# Kinetic inductance of wires and films

A current in a superconductor stores energy in the magnetic field and in the motion of the carriers. The second store defines the kinetic inductance. We derive it for a wire with uniform current, then for a film with field on one side or on both, and finally we bound the total inductance of a narrow strip. At each **Predict** prompt, write down your answer before you read on.

## 1. Premises and conventions

We use SI units and four premises.

**P1. Carriers.** The current is carried without dissipation by carriers of mass $m$, charge $q$ and number density $n$. The density is uniform, constant in time and independent of the current. With carrier velocity $\mathbf v$, the current density is $\mathbf J=nq\mathbf v$. No normal current is included.

**P2. Local London response.** Inside the superconductor the two London equations hold at each point:

$$\mathbf E=\mu_0\lambda^2\,\frac{\partial\mathbf J}{\partial t},\qquad \mathbf B=-\mu_0\lambda^2\,\nabla\times\mathbf J,\qquad \lambda^2=\frac{m}{\mu_0nq^2}. \tag{1}$$

The first is Newton's law to linear order in the velocity, $m\,\partial\mathbf v/\partial t=q\mathbf E$, rewritten for $\mathbf J$. The second is a separate premise. The length $\lambda$ is the penetration depth. Counting pairs in place of single electrons doubles $m$ and $q$ and halves $n$, which leaves $\lambda$ unchanged.

**P3. Quasi-static fields.** The permeability is $\mu_0$ everywhere and the displacement current is omitted. The laws of Ampère and Faraday then read

$$\nabla\times\mathbf B=\mu_0\mathbf J,\qquad \nabla\times\mathbf E=-\frac{\partial\mathbf B}{\partial t}. \tag{2}$$

All fields are produced by the circuit current $I$ and its return current.

**P4. Geometry.** The conductor is straight and uniform along $x$, and the current flows along $x$. Its width $w$ lies along $y$ and its thickness $d$ along $z$. A length $l$ means a section of this conductor, so there are no end contributions.

## 2. From stored energy to inductance

> **Predict.** The carriers have kinetic energy density $nmv^2/2$. Can you write it in terms of $J$ and $\lambda$, with $n$, $m$ and $q$ eliminated?

Insert $v=J/(nq)$ and use the definition of $\lambda$:

$$u_k=\frac12nmv^2=\frac{m}{2nq^2}J^2=\frac12\mu_0\lambda^2J^2. \tag{3}$$

To see that the circuit supplies this energy, take the identity $\nabla\cdot(\mathbf E\times\mathbf B)=\mathbf B\cdot\nabla\times\mathbf E-\mathbf E\cdot\nabla\times\mathbf B$ and substitute (2). The first London equation turns the resulting term $\mathbf E\cdot\mathbf J$ into $\partial u_k/\partial t$, so

$$-\nabla\cdot\frac{\mathbf E\times\mathbf B}{\mu_0}=\frac{\partial}{\partial t}\left(\frac{B^2}{2\mu_0}+\frac12\mu_0\lambda^2J^2\right). \tag{4}$$

This is Poynting's theorem. The left side is the power flowing in per unit volume, and the right side is the rate of change of a stored energy density with a magnetic and a kinetic term.

Equations (1) and (2) are linear, so $\mathbf J$ and $\mathbf B$ are proportional to $I$ and the stored energy $U$ is proportional to $I^2$. We define the inductance by $U=LI^2/2$. The power balance $VI=dU/dt$ then gives the terminal voltage $V=L\,dI/dt$. The two terms of the energy split $L$ into $L_k+L_m$, with

$$L_k=\frac{\mu_0\lambda^2}{I^2}\int J^2\,d^3r,\qquad L_m=\frac{1}{\mu_0I^2}\int B^2\,d^3r. \tag{5}$$

The kinetic integral runs over the superconductor. The magnetic integral runs over the superconductor and the space around it.

## 3. A wire with uniform current

Suppose first that the current is spread evenly over the cross-section $S=wd$. Sections 6 and 8 find the conditions under which the result describes the London current distribution.

> **Predict.** If the cross-section is halved at fixed current, by what factor does the kinetic energy change?

It doubles: half as many carriers move twice as fast, and each has four times the energy. In (5), put $J=I/(wd)$ and multiply by the volume $wdl$. Writing $L_u$ for the kinetic inductance at uniform current, we obtain

$$\boxed{L_u=\frac{\mu_0\lambda^2\,l}{wd}} \tag{6}$$

The first London equation confirms this. The field that accelerates the carriers is $E=\mu_0\lambda^2(dI/dt)/(wd)$, and $El$ equals $L_u\,dI/dt$.

The ratio $l/w$ counts the squares of side $w$ that make up the strip. We can therefore write

$$L_u=L_0\,\frac{l}{w},\qquad L_0=\frac{\mu_0\lambda^2}{d}, \tag{7}$$

where $L_0$ is the kinetic inductance per square at uniform current.

> **Predict.** Let the same total current crowd toward the surfaces. Does $L_k$ rise or fall?

Write $J=I/S+j$, where the deviation $j$ integrates to zero over the cross-section. The cross term in $J^2$ then integrates to zero as well, which leaves

$$L_k=L_u+\frac{\mu_0\lambda^2l}{I^2}\int j^2\,dS\;\ge\;L_u. \tag{8}$$

Any redistribution raises the kinetic inductance, and the increase is of second order in the deviation.

## 4. The field equations of a film

In Sections 4 to 7 we add a **planar premise**: the film fills $0<z<d$ and has no edges, so all quantities depend on $z$ and on time. We write $\mathbf J=J(z)\,\hat{\mathbf x}$ and $\mathbf B=B(z)\,\hat{\mathbf y}$, and a prime denotes $d/dz$ in these sections.

The curls are $\nabla\times\mathbf B=-B'\,\hat{\mathbf x}$ and $\nabla\times\mathbf J=J'\,\hat{\mathbf y}$. Ampère's law and the second London equation become

$$B'=-\mu_0J,\qquad \mu_0\lambda^2J'=-B. \tag{9}$$

Differentiating the first and substituting the second gives

$$B''=\frac{B}{\lambda^2}. \tag{10}$$

The solutions are combinations of $\sinh(z/\lambda)$ and $\cosh(z/\lambda)$, fixed by the fields at the two faces. Integrating the first of (9) across the film relates those fields to the sheet current $K$, the current per unit width:

$$K=\int_0^dJ\,dz=\frac{B(0)-B(d)}{\mu_0}. \tag{11}$$

> **Predict.** Do $K$, $d$ and $\lambda$ determine the energy in the film?

They do not. Equation (10) needs two boundary values, and (11) fixes their difference. Their sum depends on where the return current flows, so it has to be specified as well.

Let $W$ be the energy per unit area **inside** the film, and define the sheet inductance by $W=L_\square K^2/2$. A piece of length $l$ and width $w$ carries $I=Kw$ and holds the energy $Wlw$, so it contributes $L_\square\,l/w$ to the inductance. The field outside the film is counted separately.

The equations (9) also reduce $W$ to boundary values. They give $(JB)'=-B^2/(\mu_0\lambda^2)-\mu_0J^2$, which is $-2/\lambda^2$ times the energy density in (4). Integration across the film yields

$$L_\square=\frac{\lambda^2}{K^2}\,\bigl[J(0)B(0)-J(d)B(d)\bigr]. \tag{12}$$

From here on we use the reduced thickness $a=d/\lambda$.

## 5. Field on one side

Place a parallel return sheet carrying $-K$ at $z=-h$. By Ampère's law each sheet produces a field of magnitude $\mu_0K/2$ outside itself, with opposite signs on its two sides. The two fields add in the gap and cancel beyond the film, so

$$B(0)=\mu_0K,\qquad B(d)=0.$$

> **Predict.** The field vanishes at the far face. Does the current density vanish there too?

The solution of (10) that vanishes at $z=d$ is proportional to $\sinh[(d-z)/\lambda]$. Matching it at $z=0$ and using $J=-B'/\mu_0$ gives

$$B(z)=\mu_0K\,\frac{\sinh[(d-z)/\lambda]}{\sinh a},\qquad J(z)=\frac{K}{\lambda}\,\frac{\cosh[(d-z)/\lambda]}{\sinh a}. \tag{13}$$

The current density at the far face is nonzero. It is the slope of $J$ that vanishes there, as (9) requires. The ratio of the two surface values is $J(0)/J(d)=\cosh a$.

Now insert (13) into the two energy integrals. With the variable $\nu=(d-z)/\lambda$, the kinetic and magnetic parts per square are

$$L_{\square,k}=\frac{\mu_0\lambda}{\sinh^2a}\int_0^a\cosh^2\nu\,d\nu,\qquad L_{\square,m}=\frac{\mu_0\lambda}{\sinh^2a}\int_0^a\sinh^2\nu\,d\nu.$$

> **Predict.** Which part is larger?

The kinetic part is larger, because $\cosh^2\nu-\sinh^2\nu=1$ at every point. To evaluate the integrals, use $\cosh^2\nu=(\cosh2\nu+1)/2$ and $\sinh^2\nu=(\cosh2\nu-1)/2$. They equal $(\sinh a\cosh a+a)/2$ and $(\sinh a\cosh a-a)/2$ respectively. Hence

$$\boxed{L_{\square,k}=\frac{\mu_0\lambda}{2}\left[\coth a+a\,\operatorname{csch}^2a\right],\qquad L_{\square,m}=\frac{\mu_0\lambda}{2}\left[\coth a-a\,\operatorname{csch}^2a\right]} \tag{14}$$

where $\operatorname{csch}a=1/\sinh a$. In the sum the second terms cancel:

$$\boxed{L_\square=\mu_0\lambda\coth\frac{d}{\lambda}} \tag{15}$$

Equation (12) gives the same result without integration, since $J(0)=(K/\lambda)\coth a$, $B(0)=\mu_0K$ and $B(d)=0$. The first London equation then shows that the electric field at the driven face is $E(0)=L_\square\,dK/dt$. This surface field measures the sum of the two parts, because the Poynting flux $E(0)K$ through that face supplies both stores.

The gap holds the further energy $\mu_0K^2h/2$ per unit area. It adds $\mu_0h$ per square to the inductance of the circuit, and this term is not contained in (15).

## 6. Thin and thick films

> **Predict.** As $a\to0$, equation (15) tends to $\mu_0\lambda/a=L_0$. Is the first correction kinetic or magnetic? Equation (8) gives a hint.

Use the expansions

$$a\coth a=1+\frac{a^2}{3}-\frac{a^4}{45}+O(a^6),\qquad a^2\operatorname{csch}^2a=1-\frac{a^2}{3}+\frac{a^4}{15}+O(a^6).$$

By (14), half their sum is $L_{\square,k}/L_0$ and half their difference is $L_{\square,m}/L_0$:

$$\frac{L_{\square,k}}{L_0}=1+\frac{a^4}{45}+O(a^6),\qquad \frac{L_{\square,m}}{L_0}=\frac{a^2}{3}-\frac{2a^4}{45}+O(a^6). \tag{16}$$

The first correction is magnetic. The current density varies across the film by a fraction of order $a^2$, and by (8) this variation enters the kinetic part squared, at order $a^4$. The leading magnetic term is $L_0a^2/3=\mu_0d/3$. It is independent of $\lambda$, being the energy of a field that falls linearly from $\mu_0K$ to zero. Under the planar premise, the uniform-current formula is thus the limit $d\ll\lambda$.

For $a\to\infty$ we have $\coth a\to1$ and $a\operatorname{csch}^2a\to0$. Then $L_\square\to\mu_0\lambda$, and each part tends to $\mu_0\lambda/2$. The current density in (13) becomes $(K/\lambda)e^{-z/\lambda}$. It occupies a surface layer whose depth is set by $\lambda$, which is why the thickness drops out.

## 7. Field on both sides

Now let the return current be shared between a sheet below the film and a sheet above it, in a fixed proportion. Describe the sharing by a parameter $\eta$:

$$B(0)=\frac{\mu_0K}{2}(1+\eta),\qquad B(d)=-\frac{\mu_0K}{2}(1-\eta).$$

These values satisfy (11) for every $\eta$. The choice $\eta=1$ is the one-sided drive. The choice $\eta=0$ is the symmetric drive, with equal and opposite fields at the two faces.

> **Predict.** At the same total $K$, does the symmetric drive halve the sheet inductance? Consider a thick film and a thin film separately.

Measure position from the midplane with $s=(z-d/2)/\lambda$, so that the faces lie at $s=\mp a/2$. The solution of (10) with these boundary values, and its current density, are

$$B=\frac{\mu_0K}{2}\left[-\frac{\sinh s}{\sinh(a/2)}+\eta\,\frac{\cosh s}{\cosh(a/2)}\right],\qquad J=\frac{K}{2\lambda}\left[\frac{\cosh s}{\sinh(a/2)}-\eta\,\frac{\sinh s}{\cosh(a/2)}\right].$$

Abbreviate $C=\coth(a/2)$ and $T=\tanh(a/2)$. The surface current densities are $J(0)=K(C+\eta T)/(2\lambda)$ and $J(d)=K(C-\eta T)/(2\lambda)$. Equation (12) gives

$$L_\square=\frac{\mu_0\lambda}{4}\bigl[(C+\eta T)(1+\eta)+(C-\eta T)(1-\eta)\bigr]=\frac{\mu_0\lambda}{2}\left(C+\eta^2T\right). \tag{17}$$

For $\eta=1$, the identity $C+T=2\coth a$ recovers (15). Since $T>0$, the sheet inductance is smallest at $\eta=0$, where

$$\boxed{L_\square^{\mathrm{sym}}=\frac{\mu_0\lambda}{2}\coth\frac{d}{2\lambda}} \tag{18}$$

In the symmetric case the field vanishes on the midplane. Each half of the film is then a one-sided film of thickness $d/2$ carrying $K/2$. Two halves, each with a factor $1/4$ from the squared current, give the prefactor $1/2$ in (18). The same argument applied to (14) gives the split, with the upper sign for the kinetic part:

$$L^{\mathrm{sym}}_{\square,k/m}=\frac{\mu_0\lambda}{4}\left[\coth\frac a2\pm\frac a2\operatorname{csch}^2\frac a2\right]. \tag{19}$$

To settle the prediction, divide (18) by (15) and use $\coth(a/2)=(1+\cosh a)/\sinh a$. The ratio is $(1+1/\cosh a)/2$. It tends to $1/2$ in a thick film, where two separate surface layers share the current. It tends to 1 in a thin film, where the current fills the thickness under either drive. The thin-film expansions are those of (16) with $a$ replaced by $a/2$, so the leading magnetic term becomes $\mu_0d/12$.

Both sheet inductances follow the uniform-current value $L_0$ in a thin film and level off in a thick one, at $\mu_0\lambda$ for the one-sided drive and at $\mu_0\lambda/2$ for the symmetric drive. The figure shows (15), (18) and $L_0$ in units of $\mu_0\lambda$ against $a=d/\lambda$ at fixed $\lambda$, together with the magnetic parts from (14) and (19). These parts start small, grow in proportion to the thickness, and finally approach half of their respective totals.

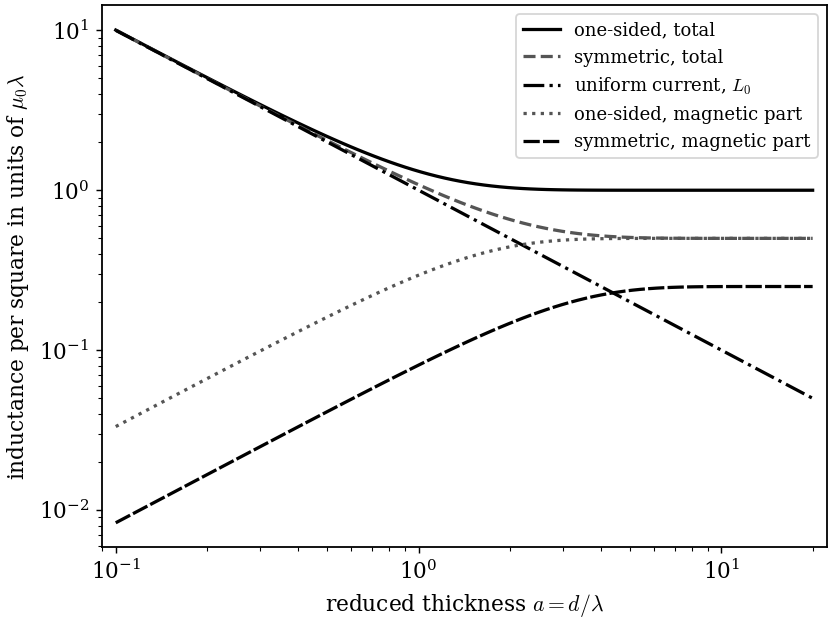

## 8. A strip with edges

We now drop the planar premise and keep P1 to P4. The current density depends on the position $\mathbf r=(y,z)$ in the rectangular cross-section. As a new premise, the return current flows uniformly on a thin coaxial cylindrical shell of radius $R$ that encloses the strip and stores no kinetic energy. In this section $L$ includes the field outside the strip.

Write $\mathbf B=\nabla\times(A\,\hat{\mathbf x})$. A line current $I$ at $\mathbf r'$ contributes $(\mu_0I/2\pi)\ln(R/|\mathbf r-\mathbf r'|)$ to $A$, where the free additive constant has been fixed by using $R$ in the logarithm. By the mean-value property of the logarithmic potential, this logarithm averages to zero over the shell when the other point lies inside or on it. The shell therefore adds nothing to $A$ at the strip, and it drops out of the magnetic energy per length, $\frac12\int JA\,dS$. What remains is

$$\frac Ul=\frac{\mu_0\lambda^2}{2}\int J^2\,dS+\frac{\mu_0}{4\pi}\iint J(\mathbf r)J(\mathbf r')\ln\frac{R}{|\mathbf r-\mathbf r'|}\,dS\,dS'. \tag{20}$$

> **Predict.** If you insert a uniform current into (20) in place of the London distribution, is the energy too high or too low?

The second London equation says that $(\mu_0\lambda^2J+A)\,\hat{\mathbf x}$ has zero curl. The quantity $\mu_0\lambda^2J+A$ is therefore constant over the cross-section. Add to the London distribution any change $j$ with zero net current, and call its magnetic field $\mathbf b$. The energy changes by

$$\frac{\Delta U}{l}=\int(\mu_0\lambda^2J+A)\,j\,dS+\frac{\mu_0\lambda^2}{2}\int j^2\,dS+\frac{1}{2\mu_0}\int b^2\,dS,$$

where the last integral covers the whole plane. The first term is a constant times $\int j\,dS$, so it vanishes. The other two are non-negative. The London distribution thus minimises the energy at fixed $I$, and the uniform current gives an upper bound:

$$L\le L_u+\frac{\mu_0l}{2\pi}\left\langle\ln\frac{R}{|\mathbf r-\mathbf r'|}\right\rangle.$$

The brackets denote the average over two points placed independently and uniformly in the cross-section. Since $|\mathbf r-\mathbf r'|\ge|y-y'|$, replacing the distance by $|y-y'|$ preserves the bound. The variable $\xi=|y-y'|/w$ has probability density $2(1-\xi)$ between 0 and 1, so

$$\langle\ln\xi\rangle=2\int_0^1(1-\xi)\ln\xi\,d\xi=2\left(-1+\frac14\right)=-\frac32.$$

A lower bound follows from (8) and $L_m\ge0$. Together they give

$$L_u\le L\le L_u+\Delta L,\qquad \Delta L=\frac{\mu_0l}{2\pi}\left(\ln\frac Rw+\frac32\right). \tag{21}$$

The relative width of this interval is

$$\frac{\Delta L}{L_u}=\frac{wd}{2\pi\lambda^2}\left(\ln\frac Rw+\frac32\right). \tag{22}$$

When (22) is small, the uniform-current formula (6) gives the total inductance to within that fraction, with the edges and the outside field included. Because $L_k\ge L_u$, the magnetic part also obeys $L_m\le\Delta L$.

## 9. Numerical illustration: a granular aluminium superinductor strip

Model an on-chip strip of granular aluminium as a homogeneous London medium obeying P1 to P4, with an assumed penetration depth $\lambda$ = 2 µm. Take the thickness $d$ = 20 nm, the width $w$ = 200 nm and the length $l$ = 300 µm. For the return shell take an assumed radius $R$ = 10 µm. The results belong to this model and are not measured properties of granular aluminium.

> **Predict.** The reduced thickness is $a$ = 0.0100. Will the choice between one-sided and symmetric drive change the sheet inductance by more or less than one part in a thousand?

Equation (7) gives $L_0$ = 251 pH per square. The planar formulas (14), (15), (18) and (19) give the following values.

| Quantity | One-sided drive | Symmetric drive |
|---|---|---|
| Kinetic part (pH per square) | 251 | 251 |
| Magnetic part inside the film (pH per square) | 0.00838 | 0.00209 |
| Relative excess $L_\square/L_0-1$ | 3.33 × 10⁻⁵ | 8.33 × 10⁻⁶ |

The two sheet inductances differ by less than one part in a thousand. Their excesses over $L_0$ match the leading terms $a^2/3$ and $a^2/12$.

The strip contains $l/w$ = 1500 squares, so (6) gives $L_u$ = 376.99 nH. For the strip with its edges and its outside field, (21) gives $\Delta L$ = 0.32 nH. The total inductance therefore lies between 376.99 nH and 377.32 nH, an interval of relative width 8.61 × 10⁻⁴. The magnetic field holds less than a thousandth of the energy stored by this model strip, and the rest is kinetic energy of the carriers.